Dear colleague,

Where both electrons of a two-electron ion meet the nucleus, the Schrödinger equation fixes a singlet S wave function through second order in the distances, up to its normalisation and one further constant. I derive these terms for you below, count the constants left open at each higher order, show how normalisability fixes them, and evaluate the result for Be²⁺.

## Premises and notation

I use atomic units, with lengths in bohr and energies in hartree. The electrons are nonrelativistic, and the nucleus is a point charge $Z$ of infinite mass at the origin. With electron positions $\mathbf r_1,\mathbf r_2$ and separation $r_{12}=|\mathbf r_1-\mathbf r_2|$, the Schrödinger equation is

$$\Delta\psi=2(V-E)\psi,\qquad V=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}}, \tag{1}$$

where $\Delta=\nabla_1^2+\nabla_2^2$ is the Laplacian in six dimensions. I abbreviate

$$\rho^2=r_1^2+r_2^2,\qquad Q=\mathbf r_1\cdot\mathbf r_2=\tfrac12(\rho^2-r_{12}^2),\qquad D=r_1^2-r_2^2 .$$

The hyperradius $\rho$ vanishes at the three-particle coalescence. The other five coordinates, written $\Omega$, label points on the unit sphere $\rho=1$, and $\langle f\rangle$ denotes the average over $\Omega$ at fixed $\rho$, with $\langle1\rangle=1$. In these coordinates

$$\Delta=\frac{\partial^2}{\partial\rho^2}+\frac5\rho\frac{\partial}{\partial\rho}-\frac{\Lambda^2}{\rho^2},\qquad V=\frac{U(\Omega)}{\rho}, \tag{2}$$

where $-\Lambda^2$ is the Laplacian on the sphere.

I ask you to grant four premises, which set the range of validity of everything that follows.

1. The state is $^1S$: the real spatial function $\psi$ is unchanged by a common rotation of both electrons and by their exchange.
2. The state is bound, with $E<0$ and with $\psi$ and its gradient square-integrable. It does not vanish at $\rho=0$, and I scale it to $\psi(0)=1$.
3. Near $\rho=0$ it has the Fock expansion (3) below, with finitely many powers of the logarithm at each order $k$. This asymptotic series may be inserted into (1) term by term.
4. Each angular coefficient $f$ in the series is *admissible*, meaning that $f$ and $\Lambda^2f$, taken as a distribution, are square-integrable on the sphere.

The expansion in premise 3 is

$$\psi\sim\sum_{k\ge0}\Psi_k,\qquad \Psi_k=\rho^k\sum_{p\ge0}(\ln\rho)^p f_{k,p}(\Omega). \tag{3}$$

Premise 4 allows cusps such as $r_1$ or $r_{12}$, whose Laplacians are square-integrable. It excludes poles such as $1/r_1$, whose Laplacian contains a delta function.

## The recursion

The Laplacian lowers the power of $\rho$ by two, the potential lowers it by one, and the energy leaves it unchanged. Collecting the terms of (1) that carry $\rho^{k-2}$ gives

$$\Delta\Psi_k=2(V\Psi_{k-1}-E\Psi_{k-2}), \tag{4}$$

with $\Psi_{-1}=\Psi_{-2}=0$. To separate the logarithms, put $L=\ln\rho$ and apply (2) to a single term:

$$\Delta(\rho^kL^pf)=\rho^{k-2}\Big\{L^p\big[k(k+4)-\Lambda^2\big]f+(2k+4)\,pL^{p-1}f+p(p-1)L^{p-2}f\Big\}. \tag{5}$$

Different powers of $L$ are linearly independent, so (4) becomes

$$\big[k(k+4)-\Lambda^2\big]f_{k,p}+(2k+4)(p+1)f_{k,p+1}+(p+1)(p+2)f_{k,p+2}=g_{k,p}, \tag{6}$$

where the source $g_{k,p}=2Uf_{k-1,p}-2Ef_{k-2,p}$ is known from lower orders. The singularities of $U$ are inverse distances in three transverse dimensions. By Hardy's inequality, $Uf$ is therefore square-integrable whenever $f$ is admissible, so admissible lower orders give a square-integrable source.

Whether (6) determines $f_{k,p}$ depends on whether $k(k+4)$ is an eigenvalue of $\Lambda^2$. By the theorem on spherical harmonics in six dimensions, the eigenvalues are $\lambda(\lambda+4)$ with $\lambda=0,1,2,\dots$. The eigenfunctions are the restrictions to the sphere of homogeneous polynomials of degree $\lambda$ in the six Cartesian coordinates that satisfy $\Delta P=0$, and they form a complete set. Rotations and exchange commute with $\Lambda^2$, so a $^1S$ function expands in harmonics that have the $^1S$ symmetry themselves. I count those next.

## Counting the singlet S harmonics

By the first fundamental theorem of invariant theory, a rotationally invariant polynomial in two vectors is a polynomial in their three scalar products $r_1^2$, $r_2^2$ and $Q$. Equivalently, it is a polynomial in the algebraically independent quantities $\rho^2$, $D$ and $Q$. Each has degree two, so there is no S harmonic of odd degree.

Exchange leaves $\rho^2$ and $Q$ unchanged and reverses the sign of $D$. The $^1S$ polynomials of degree $2n$ therefore form a space $\mathcal P_n$ with the basis

$$\rho^{2i}D^{2j}Q^m,\qquad i+2j+m=n,\qquad i,j,m\ge0 .$$

Every homogeneous polynomial is, in a unique way, a harmonic polynomial plus $\rho^2$ times a polynomial of degree lower by two. Uniqueness makes both pieces inherit any rotation or exchange symmetry of their sum. Hence $\mathcal P_n=\mathcal H_n\oplus\rho^2\mathcal P_{n-1}$, where $\mathcal H_n$ is the space of $^1S$ harmonics of degree $2n$.

The basis monomials with $i\ge1$ span $\rho^2\mathcal P_{n-1}$. The dimension of $\mathcal H_n$ is thus the number of monomials with $i=0$, which is the number of solutions of $2j+m=n$. Each $j$ from $0$ to $\lfloor n/2\rfloor$ gives one solution, so

$$\dim\mathcal H_n=\lfloor n/2\rfloor+1 . \tag{7}$$

You can construct the first few directly. Both $Q$ and $D$ are harmonic, and their six-dimensional gradients obey $|\nabla Q|^2=\rho^2$ and $|\nabla D|^2=4\rho^2$. It follows that $\Delta Q^2=2\rho^2$ and $\Delta D^2=8\rho^2$, while (2) gives $\Delta\rho^4=32\rho^2$. These relations supply the following bases.

| Degree $2n$ | Dimension | Basis of $\mathcal H_n$ |
|---|---|---|
| 0 | 1 | $1$ |
| 2 | 1 | $Q$ |
| 4 | 2 | $Q^2-\rho^4/16$ and $D^2-\rho^4/4$ |

The harmonic $D$ is absent at degree two because it is odd under exchange.

## What the recursion leaves free

At order $k$, split each angular function as $f=f^\parallel+f^\perp$, where $f^\parallel$ is its projection on the $^1S$ harmonics with $\lambda=k$. For odd $k$ this projection is zero. The splitting commutes with $\Lambda^2$, so the two parts of (6) can be solved separately.

On the perpendicular part, $k(k+4)-\Lambda^2$ multiplies a harmonic of degree $\lambda\ne k$ by $(k-\lambda)(k+\lambda+4)$. This factor is nonzero and grows in magnitude as $\lambda^2$, so the operator has an inverse that turns square-integrable functions into admissible ones. Start at a value of $p$ above all nonzero terms and step downward. Equation (6) then gives each $f^\perp_{k,p}$ uniquely from the source and the two coefficients above it.

On the parallel part, the operator vanishes and (6) reduces to

$$(2k+4)(p+1)f^\parallel_{k,p+1}+(p+1)(p+2)f^\parallel_{k,p+2}=g^\parallel_{k,p},\qquad p\ge0 . \tag{8}$$

Stepping downward again gives each $f^\parallel_{k,p}$ with $p\ge1$ uniquely. The coefficient $f^\parallel_{k,0}$ occurs in none of these equations, so it is free.

The two descents also bound the logarithms. If the source vanishes for $p>q$, then $f^\perp_{k,p}$ vanishes for $p>q$ and $f^\parallel_{k,p}$ vanishes for $p>q+1$. A new power of the logarithm can thus enter at even $k$, and its coefficient is a harmonic of degree $k$.

Both descents succeed for any square-integrable source. No later order can therefore impose a condition on an earlier free coefficient, or on $E$. With (7), this proves that **the recursion leaves $\lfloor n/2\rfloor+1$ constants free at order $k=2n$, and none at odd $k$**.

## Orders zero and one

At $k=0$ the source vanishes, so there is no logarithm and $\Psi_0$ is a constant. This constant is the normalisation, which premise 2 sets to $\Psi_0=1$.

At $k=1$, equation (4) reads $\tfrac12\Delta\Psi_1=V$. In three dimensions $\nabla^2r=2/r$, and both electron Laplacians act on $r_{12}$, so

$$\Delta r_1=\frac2{r_1},\qquad \Delta r_2=\frac2{r_2},\qquad \Delta r_{12}=\frac4{r_{12}} .$$

Matching the three Coulomb terms gives

$$\Psi_1=-Z(r_1+r_2)+\tfrac12r_{12}. \tag{9}$$

Since $k$ is odd, this admissible solution is the unique one.

## The elementary terms of order two

At $k=2$ the equation is $\Delta\Psi_2=2(V\Psi_1-E)$. Multiplying out $V\Psi_1$ and sorting by powers of $Z$ gives

$$\Delta\Psi_2=Z^2\left(4+\frac{2r_1}{r_2}+\frac{2r_2}{r_1}\right)+1-2E-ZW, \tag{10}$$

where

$$W=(r_1+r_2)\left(\frac{r_{12}}{r_1r_2}+\frac2{r_{12}}\right). \tag{11}$$

The $Z^2$ term is the nuclear attraction acting on the nuclear cusps, and the term $1$ is the repulsion acting on the electron–electron cusp. The function $W$ collects the two cross products. Because (10) is linear, you can solve for each source separately.

The factors of $r_1r_2$ depend on different electrons, so their gradients are orthogonal in six dimensions. Together with $\nabla^2r^2=6$, this gives

$$\Delta(r_1r_2)=\frac{2r_2}{r_1}+\frac{2r_1}{r_2},\qquad \Delta\rho^2=12,\qquad \Delta r_{12}^2=12 .$$

Thus $Z^2r_1r_2$ produces the two ratios in (10), and $Z^2\rho^2/3$ produces the remaining $4Z^2$. The term $r_{12}^2/12$ produces $1$, and $-E\rho^2/6$ produces $-2E$. Their sum,

$$\Psi_2^{\rm el}=Z^2\left(r_1r_2+\frac{\rho^2}{3}\right)+\frac{r_{12}^2}{12}-\frac{E\rho^2}{6}, \tag{12}$$

accounts for the whole source except $-ZW$. The homogeneous equation adds $aQ$, with $a$ the single free constant of this order.

## The part linear in Z

The source $-ZW$ contains no logarithm. By the bound derived from (8), its solution has at most one power of $\ln\rho$, multiplied by the degree-two harmonic $Q$. I therefore write this solution as

$$Z\,(\chi-\beta Q\ln\rho),\qquad \chi=\rho^2\varphi(\Omega),$$

with a number $\beta$ to be found. Put $Y=Q/\rho^2$. Equation (5) with $k=2$ and $p=1$ gives $\Delta(Q\ln\rho)=8Y$, so

$$\Delta\chi=(12-\Lambda^2)\varphi=-W+8\beta Y. \tag{13}$$

Multiply by $Y$ and average over the sphere. The left side vanishes because $\Lambda^2$ is self-adjoint and $\Lambda^2Y=12Y$, which leaves

$$\beta=\frac{\langle YW\rangle}{8\langle Y^2\rangle}. \tag{14}$$

The harmonic $Q^2-\rho^4/16$ is orthogonal to the constant harmonic, so its average is zero and $\langle Y^2\rangle=1/16$.

For the numerator, set $r_1=\rho c$ and $r_2=\rho s$, with $c=\cos\eta$ and $s=\sin\eta$, and let $u$ be the cosine of the angle between the two position vectors. Then $Y=csu$, and the volume element is proportional to $\rho^5c^2s^2\,d\rho\,d\eta\,du$ with $0\le\eta\le\pi/2$. Exchange sends $\eta$ to $\pi/2-\eta$, so for a $^1S$ function the half $r_2\le r_1$ suffices:

$$\langle f\rangle=\frac{32}{\pi}\int_0^{\pi/4}c^2s^2\,\bar f\,d\eta,\qquad \bar f=\frac12\int_{-1}^1f\,du . \tag{15}$$

The prefactor makes $\langle1\rangle=1$.

On this half of the unit sphere, the Legendre expansion is $1/r_{12}=\sum_l s^lP_l(u)/c^{l+1}$. Orthogonality of the $P_l$, with $u=P_1$ and $u^2=(1+2P_2)/3$, gives

$$\overline{1/r_{12}}=\frac1c,\qquad \overline{u/r_{12}}=\frac{s}{3c^2},\qquad \overline{u^2/r_{12}}=\frac1{3c}+\frac{2}{15}\frac{s^2}{c^3}.$$

Writing $r_{12}=(c^2+s^2-2csu)/r_{12}$ and using these three averages, you obtain

$$\overline{r_{12}}=c+\frac{s^2}{3c},\qquad \overline{u\,r_{12}}=-\frac s3+\frac{s^3}{15c^2}.$$

Substitution into (11) yields the integrands for $\langle W\rangle$ and $\langle YW\rangle$:

$$c^2s^2\,\overline W=c^3s+3c^2s^2+\tfrac73cs^3+\tfrac13s^4,$$

$$c^2s^2\,\overline{YW}=-\tfrac13c^3s^3+\tfrac13c^2s^4+\tfrac{11}{15}cs^5+\tfrac1{15}s^6 .$$

Terms odd in $c$ are integrated by taking $s$ as the variable. The others follow from $c^2=1-s^2$ and the reduction formula $m\int s^m d\eta=-s^{m-1}c+(m-1)\int s^{m-2}d\eta$. The integrals from $0$ to $\pi/4$ are these.

| Integrand | Integral | Integrand | Integral |
|---|---|---|---|
| $c^3s$ | $3/16$ | $c^3s^3$ | $1/24$ |
| $c^2s^2$ | $\pi/32$ | $c^2s^4$ | $\pi/64-1/48$ |
| $cs^3$ | $1/16$ | $cs^5$ | $1/48$ |
| $s^4$ | $3\pi/32-1/4$ | $s^6$ | $5\pi/64-11/48$ |

The first integrand sums to $(\pi+2)/8$ and the second to $(\pi-2)/96$. Equations (15) and (14) then give

$$\langle W\rangle=\frac{4(\pi+2)}{\pi},\qquad \langle YW\rangle=\frac{\pi-2}{3\pi},\qquad \beta=\frac{2(\pi-2)}{3\pi}. \tag{16}$$

Since $\beta\ne0$, the logarithm is required.

With this $\beta$, the right side of (13) has no component of degree two, and the operator can be inverted. Let $h_j$ be real $^1S$ harmonics on the sphere, of degrees $\lambda_j$, with $\langle h_ih_j\rangle=\delta_{ij}$. I adopt the convention $\langle Y\chi\rangle=0$, so that

$$\chi=\rho^2\sum_{\lambda_j\ne2}\frac{\langle h_jW\rangle}{\lambda_j(\lambda_j+4)-12}\,h_j(\Omega). \tag{17}$$

The series converges in the mean because $W$ is square-integrable. It contains neither $Z$ nor $E$, so the same function $\chi$ serves every ion and every state that meets the premises.

To see that $\chi$ is no polynomial in $r_1,r_2,r_{12}$, apply the chain rule to a function of these three distances. The coefficients of its derivatives in $\Delta$ are the three Laplacians used for (9) and the scalar products of the gradients,

$$|\nabla r_1|^2=1,\qquad |\nabla r_{12}|^2=2,\qquad \nabla r_1\cdot\nabla r_2=0,\qquad \nabla r_1\cdot\nabla r_{12}=\frac{r_1^2-r_2^2+r_{12}^2}{2r_1r_{12}},$$

together with their exchange partners. All of them become polynomials on multiplication by $r_1r_2r_{12}$. If $\chi$ were a polynomial, $r_1r_2r_{12}\,\Delta\chi$ would be one too.

On the right side of (13), $r_1r_2r_{12}W$ is a polynomial, but

$$8\beta\,r_1r_2r_{12}Y=4\beta\,r_1r_2r_{12}-\frac{4\beta\,r_1r_2r_{12}^3}{r_1^2+r_2^2}$$

is not, because $r_1^2+r_2^2$ divides no monomial and $\beta\ne0$. This contradiction proves that $\chi$ is non-polynomial in the distances.

## The complete second-order term

Adding the pieces gives

$$\boxed{\Psi_2=Z^2\left(r_1r_2+\frac{\rho^2}{3}\right)+\frac{r_{12}^2}{12}-\frac{E\rho^2}{6}+a\,\mathbf r_1\cdot\mathbf r_2+Z\chi-\frac{2Z(\pi-2)}{3\pi}\,\mathbf r_1\cdot\mathbf r_2\ln\rho} \tag{18}$$

The value of $a$ refers to the conventions chosen here. If you add $\gamma Q$ to $\chi$, you must replace $a$ by $a-Z\gamma$. If you write the logarithm as $\ln(\rho/\ell)$, you must replace $a$ by $a-Z\beta\ln\ell$.

The average over the sphere is independent of these choices and of $a$, because $\langle Q\rangle=0$ removes both terms that contain $Q$. The same relation gives $\langle r_{12}^2\rangle=\rho^2$. Equation (15) and the integral of $c^3s^3$ give $\langle r_1r_2\rangle=4\rho^2/(3\pi)$, and the constant harmonic in (17) gives $\langle\chi\rangle=-\rho^2\langle W\rangle/12$.

For the first-order average, integration over the full range of $\eta$ gives

$$\langle r_1\rangle=\langle r_2\rangle=\frac{16\rho}{\pi}\int_0^{\pi/2}c^3s^2\,d\eta=\frac{32\rho}{15\pi}.$$

The change of variables to $(\mathbf r_1\pm\mathbf r_2)/\sqrt2$ is orthogonal in six dimensions and preserves the sphere, so $\langle r_{12}\rangle=\sqrt2\,\langle r_1\rangle$. Altogether,

$$\langle\psi\rangle\sim1+m_1\rho+m_2\rho^2+\cdots,\qquad m_1=-\frac{32}{15\pi}\left(2Z-\frac1{\sqrt2}\right), \tag{19}$$

$$m_2=\frac{\pi+4}{3\pi}Z^2-\frac{\pi+2}{3\pi}Z+\frac1{12}-\frac E6 . \tag{20}$$

## How normalisability fixes the constants

The recursion has made no use of the behaviour of $\psi$ at large $\rho$. To bring that in, take a normalised $^1S$ harmonic $h$ of degree $k=2n$ and define

$$y(\rho)=\langle h\psi\rangle,\qquad w(\rho)=2\langle hV\psi\rangle,\qquad \kappa=\sqrt{-2E}.$$

The free constant belonging to $h$ is the coefficient of $\rho^k$, without logarithm, in $y$. Projecting (1) on $h$ gives

$$y''+\frac5\rho\,y'-\left[\frac{k(k+4)}{\rho^2}+\kappa^2\right]y=w . \tag{21}$$

The substitution $y=v/\rho^2$ turns the homogeneous equation into the modified Bessel equation of order $\nu=k+2$. Its solutions are therefore $\rho^{-2}I_\nu(\kappa\rho)$ and $\rho^{-2}K_\nu(\kappa\rho)$. The second behaves as $\rho^{-k-4}$ at the origin and is excluded there, since it is not square-integrable with the weight $\rho^5$. Variation of parameters, with the Wronskian $I_\nu(x)K_\nu'(x)-I_\nu'(x)K_\nu(x)=-1/x$, gives

$$y=C\,\frac{I_\nu(\kappa\rho)}{\rho^2}-\frac{K_\nu(\kappa\rho)}{\rho^2}\int_0^\rho I_\nu(\kappa t)\,w(t)\,t^3dt-\frac{I_\nu(\kappa\rho)}{\rho^2}\int_\rho^\infty K_\nu(\kappa t)\,w(t)\,t^3dt . \tag{22}$$

The first term starts as $\rho^k$ with no logarithm. At given $w$, changing $C$ therefore shifts the very constant that the recursion left free.

By premise 2 and Hardy's inequality, $V\psi$ is square-integrable. The two integral terms are the result of applying $(\Delta-\kappa^2)^{-1}$ to twice the $h$ component of $V\psi$. This operator is bounded for $\kappa>0$, so their sum is square-integrable too. The first term grows as $e^{\kappa\rho}\rho^{-5/2}$, and normalisability therefore requires $C=0$.

There is one such condition for each harmonic, hence $\lfloor n/2\rfloor+1$ conditions at order $2n$. Each ties a free constant to an integral of $V\psi$ that extends over all hyperradii. The conditions are linear and homogeneous in $\psi$, so they leave the overall scale open; that scale is the constant at $n=0$. For a non-degenerate $^1S$ level, the normalisable solution with $\psi(0)=1$ is unique, and so are $a$ and all the higher constants.

You can follow this mechanism in closed form in the model obtained by deleting $1/r_{12}$ from $V$. The terms $1$ and $-ZW$ then disappear from (10). At $E=-Z^2$ the second-order term becomes

$$Z^2\left(r_1r_2+\frac{\rho^2}3\right)+\frac{Z^2\rho^2}{6}+aQ=\frac{Z^2}{2}(r_1+r_2)^2+aQ . \tag{23}$$

Now define

$$F(r)=\frac{3\left[e^{Zr}-(1+2Zr+2Z^2r^2)\,e^{-Zr}\right]}{4Z^3r^3}.$$

Expansion of the exponentials gives $F(0)=1$, and differentiation gives $F''+4F'/r+2ZF/r=Z^2F$. This equation states that each Cartesian component of $\mathbf rF(r)$ solves the one-electron Coulomb problem at energy $-Z^2/2$, as $e^{-Zr}$ does. Consequently

$$\psi_a=e^{-Z(r_1+r_2)}+a\,Q\,F(r_1)F(r_2)$$

solves the model equation at $E=-Z^2$ for every $a$, and its second-order term is (23). The two terms of $\psi_a$ are orthogonal on integration over $u$, and $F$ grows exponentially. The norm is therefore finite only for $a=0$, which is the value that normalisability selects in this model.

## Numerical illustration: Be²⁺

With the repulsion restored, take $Z=4$ and the given energy $E=-13.65557$ hartree for the $^1S$ state of Be²⁺. Equations (9) and (18) become

$$\Psi_1=-4\,(r_1+r_2)+\tfrac12r_{12},$$

$$\Psi_2=16\,r_1r_2+7.6093\,\rho^2+\tfrac1{12}r_{12}^2+a\,Q+4\,\chi-0.9690\,Q\ln\rho .$$

The coefficient of $\rho^2$ is the sum of $Z^2/3=5.3333$ and $-E/6=2.2759$. The coefficient of the logarithm follows from $\beta=0.24225$ and is independent of the energy.

The average over the sphere needs no value of $a$. Equation (19) gives $m_1=-4.9523$ per bohr, and the terms of (20) are as follows.

| Term of $\Psi_2$ | Contribution to $m_2$ (bohr⁻²) |
|---|---|
| $Z^2(r_1r_2+\rho^2/3)$ | 12.1239 |
| $Z\chi$ | -2.1822 |
| $r_{12}^2/12$ | 0.0833 |
| $-E\rho^2/6$ | 2.2759 |
| $aQ$ and $-Z\beta Q\ln\rho$ | 0 |
| Sum | 12.3010 |

At a hyperradius of 0.05 bohr, the first-order term of $\langle\psi\rangle$ is -0.2476 and the second-order term is 0.0308. From $Z$ and $E$ alone, you thus find that the expansion through second order puts the averaged Be²⁺ wave function on that sphere at 0.7831 times its value at the three-particle coalescence.

Compared with the first-order line $1+m_1\rho$, the second-order average $1+m_1\rho+m_2\rho^2$ starts with the same slope and then bends upward, as the plot shows for $Z=4$ and $E=-13.65557$ hartree. At the marked hyperradius of 0.05 bohr, the second-order term is 12 percent of the first-order term in magnitude. This ratio grows in proportion to $\rho$ and reaches one half near 0.20 bohr, so you should rely on the truncated series only well inside that radius.

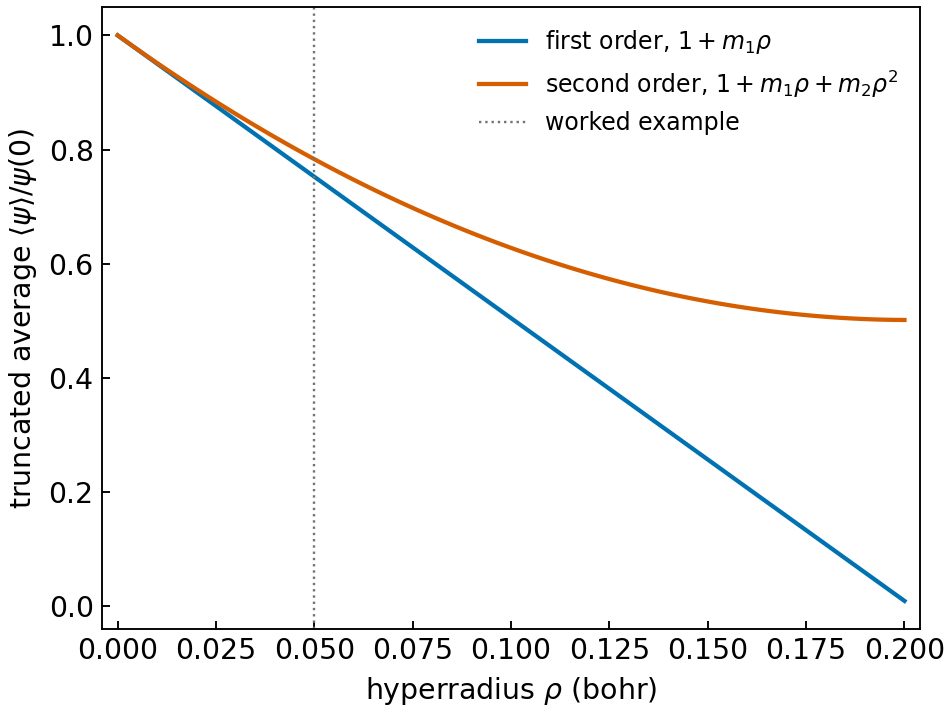

